\section*{Fermi-level feedback on arsenic incorporation in silicon}

Each ionised donor adds an electron to the layer, and these electrons oppose the uptake of further donors. This problem derives the resulting doping law and uses it to set the arsenic activity for a target concentration.

\subsection*{Problem}

A model silicon layer is doped with arsenic during epitaxy at $T=1373\,\mathrm{K}$. The intrinsic carrier concentration at this temperature is assumed to be $n_i=10^{19}\,\mathrm{cm^{-3}}$. A reference run at arsenic activity $a_1$ gives an arsenic concentration $C_1=10^{18}\,\mathrm{cm^{-3}}$. The temperature is the same in all runs.

The premises are:
\begin{itemize}
\item Arsenic in the layer is in equilibrium with the gas, at the Fermi level of the neutral bulk.
\item All arsenic is substitutional, singly ionised and dilute. No other dopant or charged defect contributes to the charge balance.
\item Carriers are nondegenerate, and $n_i$ does not depend on doping.
\end{itemize}

\begin{enumerate}
\item[(a)] Let $C_i$ be the arsenic concentration that the same gas would produce if the electron concentration stayed at $n_i$. Derive $C$ as a function of $C_i$ and $n_i$.
\item[(b)] Find $C_i$ for the reference run.
\item[(c)] Find the arsenic concentration, the electron concentration and the Fermi-level shift when the activity is raised to $100\,a_1$.
\item[(d)] Find the activity that gives $C_t=2 \times 10^{19}\,\mathrm{cm^{-3}}$.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Doping law.} An arsenic atom from the gas replaces a silicon atom, which joins the crystal elsewhere:
\begin{equation}
\mathrm{As(gas)}+\mathrm{Si_{Si}}\rightleftharpoons
\mathrm{As_{Si}^{+}}+e^-+\mathrm{Si(crystal)} .
\end{equation}
Silicon has unit activity. For dilute donors and nondegenerate electrons, mass action gives
\begin{equation}
C\,n=K(T)\,a ,
\end{equation}
where $a$ is the arsenic activity and $n$ the electron concentration. Setting $n=n_i$ defines $C_i=K(T)\,a/n_i$. Thus $C_i$ is proportional to $a$ at fixed temperature, and
\begin{equation}
C\,n=C_i\,n_i .
\label{eq:mass}
\end{equation}
The hole concentration is $n_i^2/n$, so charge neutrality reads
\begin{equation}
C=n-\frac{n_i^2}{n} .
\label{eq:neutral}
\end{equation}
Inserting $n=C_i n_i/C$ gives
\begin{equation}
C=\frac{C_i n_i}{C}-\frac{n_i C}{C_i}
\quad\Longrightarrow\quad
C^2\left(1+\frac{n_i}{C_i}\right)=C_i n_i .
\end{equation}
The positive root, and the electron concentration that follows from Eq.~(\ref{eq:mass}), are
\begin{equation}
C=\frac{C_i}{\sqrt{1+C_i/n_i}},\qquad
n=n_i\sqrt{1+\frac{C_i}{n_i}} .
\label{eq:law}
\end{equation}
For $C_i\ll n_i$ the law tends to $C=C_i$, which is linear in activity. For $C_i\gg n_i$ it tends to $C=\sqrt{C_i n_i}$, a square-root dependence. The two limiting lines meet at $C_i=n_i$, where the law gives $C=n_i/\sqrt2$. With $x=C_i/n_i$, the local order in activity is
\begin{equation}
s=\frac{d\ln C}{d\ln a}=\frac{2+x}{2(1+x)} ,
\label{eq:order}
\end{equation}
which falls from 1 to 1/2 and equals 3/4 at the crossing.

The plot below shows the doping law and its two limiting lines at fixed temperature, with both concentrations in units of $n_i$. The law stays below both lines and bends gradually from one slope to the other. Its gap to the lower of the two lines is widest at the crossing, where it amounts to a factor of $\sqrt2$.

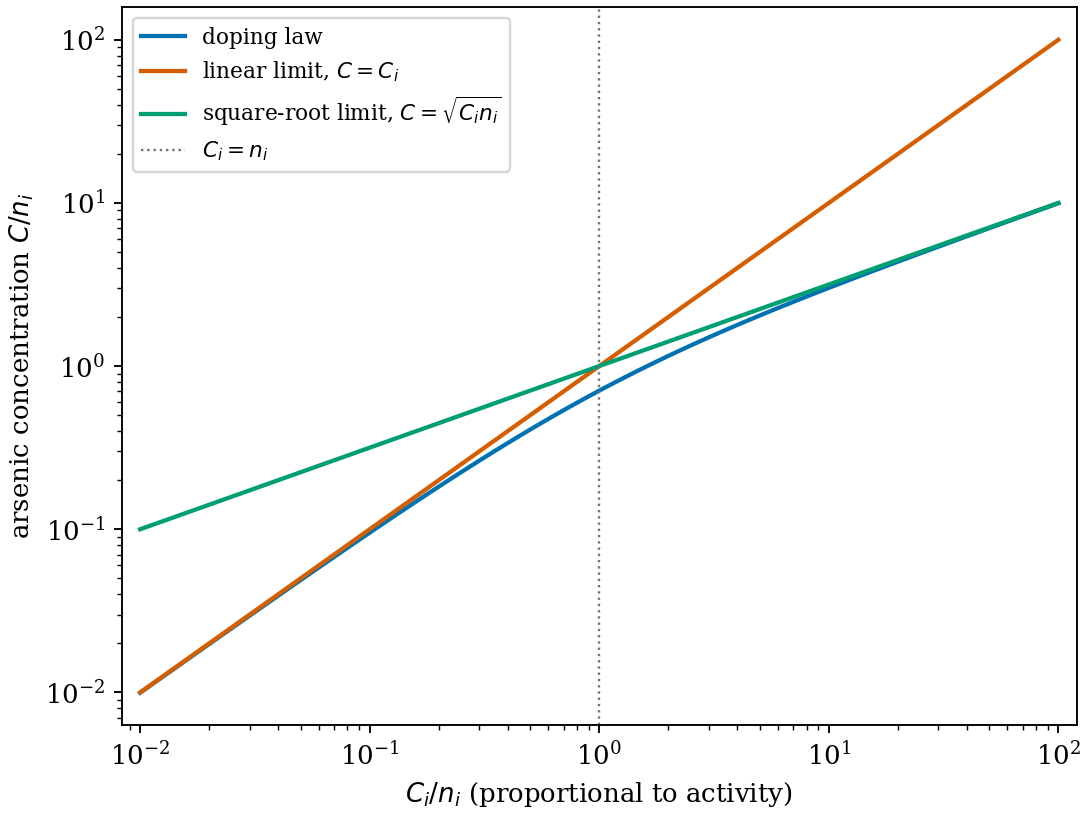

\textbf{(b) Calibration.} Here $C$ is known and $C_i$ is sought. Equation~(\ref{eq:neutral}) is a quadratic in $n$, and its positive root gives
\begin{equation}
n=\frac{C}{2}+\sqrt{\frac{C^2}{4}+n_i^2},\qquad
C_i=\frac{C\,n}{n_i} .
\label{eq:inverse}
\end{equation}
For $C=C_1$, the electron concentration is $n_1=1.051 \times 10^{19}\,\mathrm{cm^{-3}}$, and
\begin{equation}
C_{i,1}=1.051 \times 10^{18}\,\mathrm{cm^{-3}} .
\end{equation}
The crossing $C_i=n_i$ therefore lies at $a/a_1=n_i/C_{i,1}=9.51$.

\textbf{(c) Higher activity.} Since $C_i$ scales with activity, $C_i=(a/a_1)\,C_{i,1}$. Equations~(\ref{eq:law}) and (\ref{eq:order}) give the following values, with concentrations in $\mathrm{cm^{-3}}$:

\begin{center}
\begin{tabular}{ccccc}
\hline
$a/a_1$ & $C_i$ & $C$ & $n$ & $s$\\
\hline
$1$ & $1.05 \times 10^{18}$ & $10^{18}$ & $1.05 \times 10^{19}$ & $0.952$\\
$10$ & $1.05 \times 10^{19}$ & $7.34 \times 10^{18}$ & $1.43 \times 10^{19}$ & $0.744$\\
$100$ & $1.05 \times 10^{20}$ & $3.10 \times 10^{19}$ & $3.39 \times 10^{19}$ & $0.543$\\
\hline
\end{tabular}
\end{center}

Raising the activity by a factor of $100$ raises the arsenic concentration by a factor of $31.0$.

Let $\Delta E_F$ be the Fermi level relative to its intrinsic position, positive towards the conduction band. Nondegenerate statistics give $n=n_i\exp(\Delta E_F/k_BT)$, hence
\begin{equation}
C=C_i\,e^{-\Delta E_F/k_BT},\qquad
\Delta E_F=\frac{k_BT}{2}\ln\left(1+\frac{C_i}{n_i}\right) .
\end{equation}
At $a=100\,a_1$, with $k_BT=118\,\mathrm{meV}$, the shift is $\Delta E_F=145\,\mathrm{meV}$. This upward shift lowers incorporation to $0.295$ of its intrinsic value $C_i$.

\textbf{(d) Target concentration.} Equation~(\ref{eq:inverse}) with $C=C_t$ gives
\begin{equation}
n_t=2.41 \times 10^{19}\,\mathrm{cm^{-3}},\qquad
C_{i,t}=4.83 \times 10^{19}\,\mathrm{cm^{-3}} .
\end{equation}
The required activity is
\begin{equation}
\frac{a_t}{a_1}=\frac{C_{i,t}}{C_{i,1}}=45.9 .
\end{equation}
Proportional scaling from the reference run would set $a/a_1=C_t/C_1=20$. By Eq.~(\ref{eq:law}), that setting yields $1.19 \times 10^{19}\,\mathrm{cm^{-3}}$, which is below the target. These values belong to the model with the assumed $n_i$.